\section*{Entropy convergence from Gaussian cavity statistics}

\subsection*{Statement}

A hard spherical solute excludes the centres of solvent molecules from a volume $v$. Let $\rho(T)$ be the number density of the pure liquid solvent along an isobar, and let
\begin{equation}
\alpha=-\frac{1}{\rho}\left(\frac{\partial\rho}{\partial T}\right)_P
\label{eq:alpha}
\end{equation}
be its thermal expansion coefficient. Let $\bar n=\rho v$ be the mean number of solvent centres in $v$, and $\sigma^2$ the variance of that number. If the number has Gaussian statistics and $\sigma^2$ does not depend on $T$ along the isobar, the excess chemical potential and the solvation entropy of the solute are
\begin{equation}
\mu_{\mathrm{ex}}=\frac{k_{\mathrm B}T\rho^2v^2}{2\sigma^2}+\frac{k_{\mathrm B}T}{2}\ln(2\pi\sigma^2),
\label{eq:mu}
\end{equation}
\begin{equation}
s_{\mathrm{ex}}=-\frac{k_{\mathrm B}\rho^2v^2}{2\sigma^2}\,(1-2\alpha T)-\frac{k_{\mathrm B}}{2}\ln(2\pi\sigma^2).
\label{eq:s}
\end{equation}
At a temperature $T_*$ that satisfies
\begin{equation}
2\,\alpha(T_*)\,T_*=1
\label{eq:tstar}
\end{equation}
the term quadratic in $v$ vanishes for every such solute, and
\begin{equation}
s_{\mathrm{ex}}(T_*)=-\frac{k_{\mathrm B}}{2}\ln(2\pi\sigma^2).
\label{eq:sstar}
\end{equation}
Condition \eqref{eq:tstar} contains properties of the solvent and none of the solute. The entropies of different solutes at $T_*$ differ through the logarithm of $\sigma^2$ alone. This is entropy convergence: the quadratic terms that separate the curves $s_{\mathrm{ex}}(T)$ vanish at $T_*$, and the curves coincide there if their variances are equal.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The solvent is a classical, homogeneous liquid in equilibrium at fixed pressure $P$. One site of each molecule is chosen as its centre.
\item The solute is a hard sphere at infinite dilution. Its interaction energy $W$ with the solvent is zero if no solvent centre lies in $v$, and infinite otherwise. The volume $v$ does not depend on $T$.
\item The probability $p_0$ that $v$ contains no solvent centre is the value at $n=0$ of the Gaussian density with mean $\bar n$ and variance $\sigma^2$.
\item Along the isobar, $\sigma^2$ is independent of $T$. This premise is relaxed in a later section.
\end{enumerate}

The quantity $\mu_{\mathrm{ex}}$ is the Gibbs energy of placing the solute at a fixed point in the bulk liquid at constant $T$ and $P$. The translational term of a mobile solute is not included. The solvation entropy is the entropy change of the same process. All temperature derivatives are taken at constant $P$.

\subsection*{Proof}

\paragraph{Step 1: the insertion formula.} Write $\beta=1/(k_{\mathrm B}T)$, and let $X$ denote all solvent coordinates and $U(X)$ the solvent energy. The isothermal-isobaric partition function of $N$ solvent molecules is
\begin{equation}
\Delta_N=C_N(T)\int dV\,e^{-\beta PV}\int dX\,e^{-\beta U(X)},
\label{eq:delta}
\end{equation}
where $C_N(T)$ collects the momentum integrals. With the solute held at a fixed point, the integrand acquires the factor $e^{-\beta W}$. By premise 2 this factor is 1 if $v$ is empty and 0 otherwise. The prefactor $C_N(T)$ is unchanged, because the fixed solute has no momentum. The ratio of the two partition functions is therefore the average of this factor in the pure solvent, which is the probability $p_0$. Since $G=-k_{\mathrm B}T\ln\Delta$,
\begin{equation}
\mu_{\mathrm{ex}}=-k_{\mathrm B}T\ln p_0.
\label{eq:insertion}
\end{equation}

\paragraph{Step 2: the Gaussian probability.} In a homogeneous liquid the mean number of centres in $v$ is the integral of the constant density over $v$, so $\bar n=\rho v$. The normalisation of the Gaussian follows from
\begin{equation}
\int_{-\infty}^{\infty}e^{-(n-\bar n)^2/(2\sigma^2)}\,dn=\sqrt{2\pi\sigma^2}.
\label{eq:norm}
\end{equation}
Premise 3 then gives
\begin{equation}
p_0=\frac{1}{\sqrt{2\pi\sigma^2}}\exp\left(-\frac{\rho^2v^2}{2\sigma^2}\right).
\label{eq:p0}
\end{equation}
Insertion of \eqref{eq:p0} into \eqref{eq:insertion} yields \eqref{eq:mu}. The exponent gives the first term and the normalisation gives the second.

\paragraph{Step 3: the entropy as a derivative.} For the liquid with the solute and for the liquid without it, $S=-(\partial G/\partial T)_{P}$ at fixed $N$. Subtraction gives
\begin{equation}
s_{\mathrm{ex}}=-\left(\frac{\partial\mu_{\mathrm{ex}}}{\partial T}\right)_P.
\label{eq:sdef}
\end{equation}
In the first term of \eqref{eq:mu} the temperature enters through the product $T\rho^2$, since $v$ and $\sigma^2$ are constant. The product rule and \eqref{eq:alpha} give
\begin{equation}
\left(\frac{\partial(T\rho^2)}{\partial T}\right)_P
=\rho^2+2T\rho\left(\frac{\partial\rho}{\partial T}\right)_P
=\rho^2(1-2\alpha T).
\label{eq:trho}
\end{equation}
The second term of \eqref{eq:mu} is linear in $T$, with derivative $(k_{\mathrm B}/2)\ln(2\pi\sigma^2)$. The sum of the two contributions, with the sign of \eqref{eq:sdef}, is \eqref{eq:s}.

\paragraph{Step 4: convergence.} The factor $1-2\alpha T$ in \eqref{eq:s} vanishes under condition \eqref{eq:tstar}, whatever the values of $v$ and $\sigma^2$. What remains is \eqref{eq:sstar}. This completes the proof.

By \eqref{eq:trho}, $T_*$ is a stationary point of $T\rho^2$ on the isobar. It is a maximum if $\alpha T$ increases through $1/2$. The convergence temperature thus marks the balance of two effects: the explicit factor $T$ raises the quadratic part of $\mu_{\mathrm{ex}}$, and the thermal expansion of the solvent lowers it.

\subsection*{Consequences}

\paragraph{Enthalpy.} The solvation enthalpy is $h_{\mathrm{ex}}=\mu_{\mathrm{ex}}+Ts_{\mathrm{ex}}$. The logarithmic terms of \eqref{eq:mu} and \eqref{eq:s} cancel, and the quadratic terms combine to
\begin{equation}
h_{\mathrm{ex}}=\frac{k_{\mathrm B}T\bar n^2}{2\sigma^2}\bigl[1-(1-2\alpha T)\bigr]
=\frac{k_{\mathrm B}T^2\alpha\,\bar n^2}{\sigma^2}.
\label{eq:h}
\end{equation}
The enthalpy vanishes where $\alpha=0$, that is, at a stationary point of the solvent density along the isobar. At $T_*$ it equals $k_{\mathrm B}T_*\bar n^2/(2\sigma^2)$ and keeps its dependence on solute size. The entropies converge there, but the enthalpies do not.

\paragraph{Slope at convergence.} On differentiating \eqref{eq:s} at $T_*$, the derivative of the prefactor $\rho^2$ is multiplied by zero. Hence
\begin{equation}
\left(\frac{\partial s_{\mathrm{ex}}}{\partial T}\right)_{P,\,T=T_*}
=\frac{k_{\mathrm B}\bar n^2}{\sigma^2}\left(\frac{\partial(\alpha T)}{\partial T}\right)_{P,\,T=T_*}.
\label{eq:slope}
\end{equation}
If $\alpha T$ increases with $T$, a solute with a larger $\bar n^2/\sigma^2$ has the steeper entropy curve at $T_*$.

\paragraph{Crossing of two curves.} For solutes $i$ and $j$, equation \eqref{eq:s} gives
\begin{equation}
s_j-s_i=-\frac{k_{\mathrm B}}{2}\left[\rho^2\left(\frac{v_j^2}{\sigma_j^2}-\frac{v_i^2}{\sigma_i^2}\right)(1-2\alpha T)+\ln\frac{\sigma_j^2}{\sigma_i^2}\right].
\label{eq:diff}
\end{equation}
The two curves therefore cross where
\begin{equation}
\rho^2(1-2\alpha T)=-\frac{\ln(\sigma_j^2/\sigma_i^2)}{v_j^2/\sigma_j^2-v_i^2/\sigma_i^2}.
\label{eq:cross}
\end{equation}
If solute $j$ has both the larger variance and the larger $v^2/\sigma^2$, the right-hand side is negative, and the crossing requires $2\alpha T>1$. When $\alpha T$ increases with $T$, that crossing lies above $T_*$.

\subsection*{A variance that depends on temperature}

Drop premise 4 and define the logarithmic slope
\begin{equation}
\tau=\left(\frac{\partial\ln\sigma^2}{\partial\ln T}\right)_P .
\label{eq:tau}
\end{equation}
Equation \eqref{eq:mu} still holds. The derivative \eqref{eq:sdef} now has the additional contribution
\begin{equation}
-\frac{\partial\mu_{\mathrm{ex}}}{\partial\sigma^2}\,\frac{\tau\sigma^2}{T}
=-k_{\mathrm B}T\left(-\frac{\bar n^2}{2\sigma^4}+\frac{1}{2\sigma^2}\right)\frac{\tau\sigma^2}{T}
=\frac{k_{\mathrm B}\tau}{2}\left(\frac{\bar n^2}{\sigma^2}-1\right).
\label{eq:extra}
\end{equation}
Added to \eqref{eq:s}, it gives
\begin{equation}
s_{\mathrm{ex}}=-\frac{k_{\mathrm B}}{2}\left[\frac{\bar n^2}{\sigma^2}(1-2\alpha T-\tau)+\ln(2\pi\sigma^2)+\tau\right].
\label{eq:stau}
\end{equation}
If $\tau$ is the same for all solutes considered, the quadratic term still vanishes at a common temperature, now fixed by $2\alpha T=1-\tau$. If $\tau$ differs between solutes, the temperature at which this term vanishes differs as well. Premise 4 is the case $\tau=0$.

\subsection*{An isobar with a closed solution}

Let the density of a model liquid have a maximum $\rho_0$ at $T_0$ and follow
\begin{equation}
\rho(T)=\rho_0\left[1-\left(\frac{T-T_0}{\Theta}\right)^2\right],\qquad T_0\le T<T_0+\Theta .
\label{eq:isobar}
\end{equation}
With $x=T-T_0$, definition \eqref{eq:alpha} gives
\begin{equation}
\alpha=\frac{2x}{\Theta^2-x^2},
\qquad
1-2\alpha T=\frac{\Theta^2-4T_0x-5x^2}{\Theta^2-x^2}.
\label{eq:model}
\end{equation}
The second expression follows from the first with $T=T_0+x$. Both $\alpha$ and $T$ increase with $x$, so $\alpha T$ increases as well and reaches $1/2$ at most once. The numerator is $\Theta^2>0$ at $x=0$ and negative at $x=\Theta$, so there is exactly one zero in the interval. The positive root of $5x^2+4T_0x-\Theta^2=0$ is
\begin{equation}
x_*=\frac{-2T_0+\sqrt{4T_0^2+5\Theta^2}}{5},
\label{eq:xstar}
\end{equation}
and therefore
\begin{equation}
T_*=T_0+x_*=\frac{3T_0+\sqrt{4T_0^2+5\Theta^2}}{5}.
\label{eq:tmodel}
\end{equation}

\subsection*{Numerical illustration: model spheres for H$_2$, O$_2$ and N$_2$ in a water-like liquid}

The solvent is a model liquid on the isobar \eqref{eq:isobar}, with assumed parameters $T_0=280$ K, $\Theta=500$ K and $\rho_0=33$ nm$^{-3}$. It is assumed to remain liquid over the temperatures used. Three hard spheres stand for H$_2$, O$_2$ and N$_2$. Their exclusion radii $a$, with $v=4\pi a^3/3$, and their variances $\sigma^2$ are assumed and are listed in the table. The results belong to this model and are not measured properties of the gases or of water.

Equation \eqref{eq:tmodel} gives
\begin{equation}
T_*=418.1\ \mathrm{K}.
\label{eq:tnumber}
\end{equation}
The table lists molar values, obtained by replacing $k_{\mathrm B}$ with the gas constant. The columns for $\bar n$ and $\mu_{\mathrm{ex}}$ refer to $T_1=300$ K.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Sphere & $a$ & $\sigma^2$ & $\bar n(T_1)$ & $\mu_{\mathrm{ex}}(T_1)$ & $s_{\mathrm{ex}}(T_1)$ & $s_{\mathrm{ex}}(T_*)$\\
 & \AA & & & kJ/mol & J/(mol K) & J/(mol K)\\
\hline
H$_2$ & 2.8 & 0.80 & 3.03 & 16.3 & −49.8 & −6.71\\
O$_2$ & 3.1 & 0.95 & 4.11 & 24.4 & −74.3 & −7.43\\
N$_2$ & 3.2 & 1.00 & 4.52 & 27.8 & −84.5 & −7.64\\
\hline
\end{tabular}
\end{center}

The entropies of the H$_2$ and N$_2$ spheres differ by 34.7 J/(mol K) at $T_1$ and by 0.928 J/(mol K) at $T_*$. The second difference is the logarithmic term of \eqref{eq:diff}.

The three entropy curves draw together as the temperature rises, nearly meet at $T_*$, and separate again in the reverse order above it. Plotted is \eqref{eq:s} in molar units along the isobar \eqref{eq:isobar}, with $T_0=280$ K, $\Theta=500$ K and $\rho_0=33$ nm$^{-3}$ held fixed, and with the radius and variance of each sphere as in the table. The vertical line marks $T_*$.

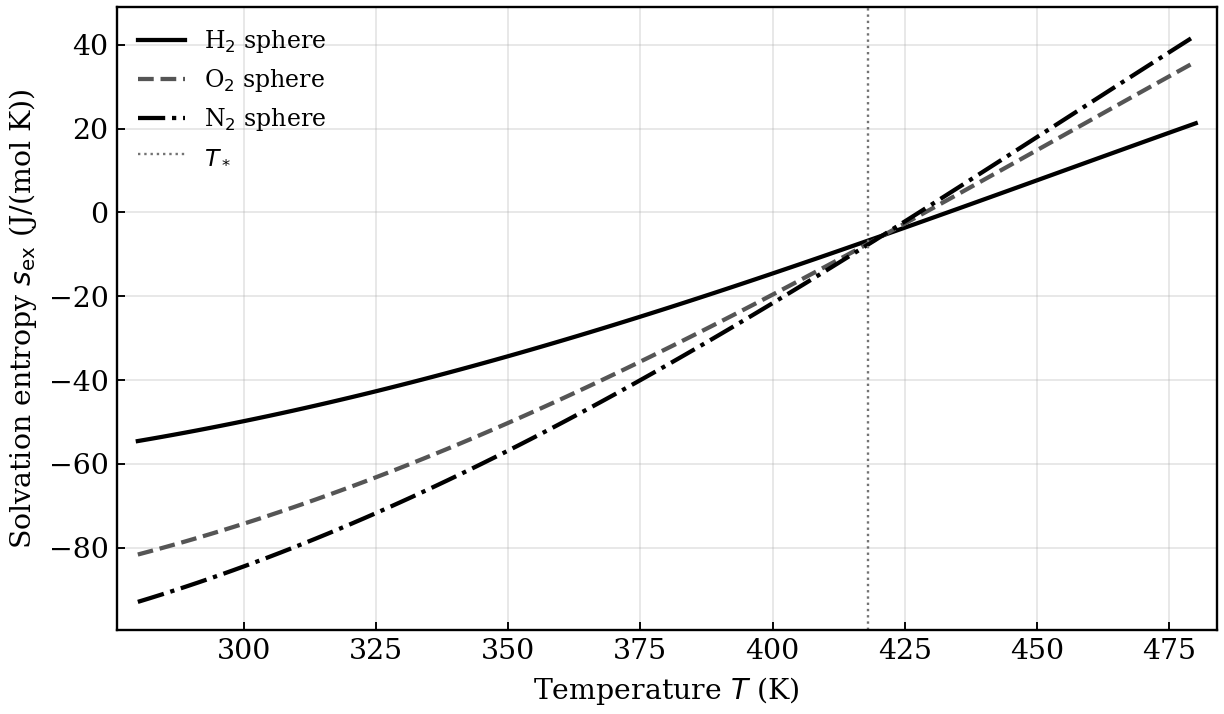

The normalisation of the Gaussian density as a discrete distribution is tested by its sum over the integers $n\ge0$. For each of the three spheres, at $T_1$ and at $T_*$, the sum differs from 1 by less than $1/1000$.

Solving \eqref{eq:cross} between $T_0$ and $2T_0$ gives the pairwise crossings: 421.0 K for H$_2$ and O$_2$, 420.8 K for H$_2$ and N$_2$, and 420.2 K for O$_2$ and N$_2$. All three lie above $T_*$, as the sign of \eqref{eq:cross} requires when the variance and $v^2/\sigma^2$ both increase from one sphere to the next.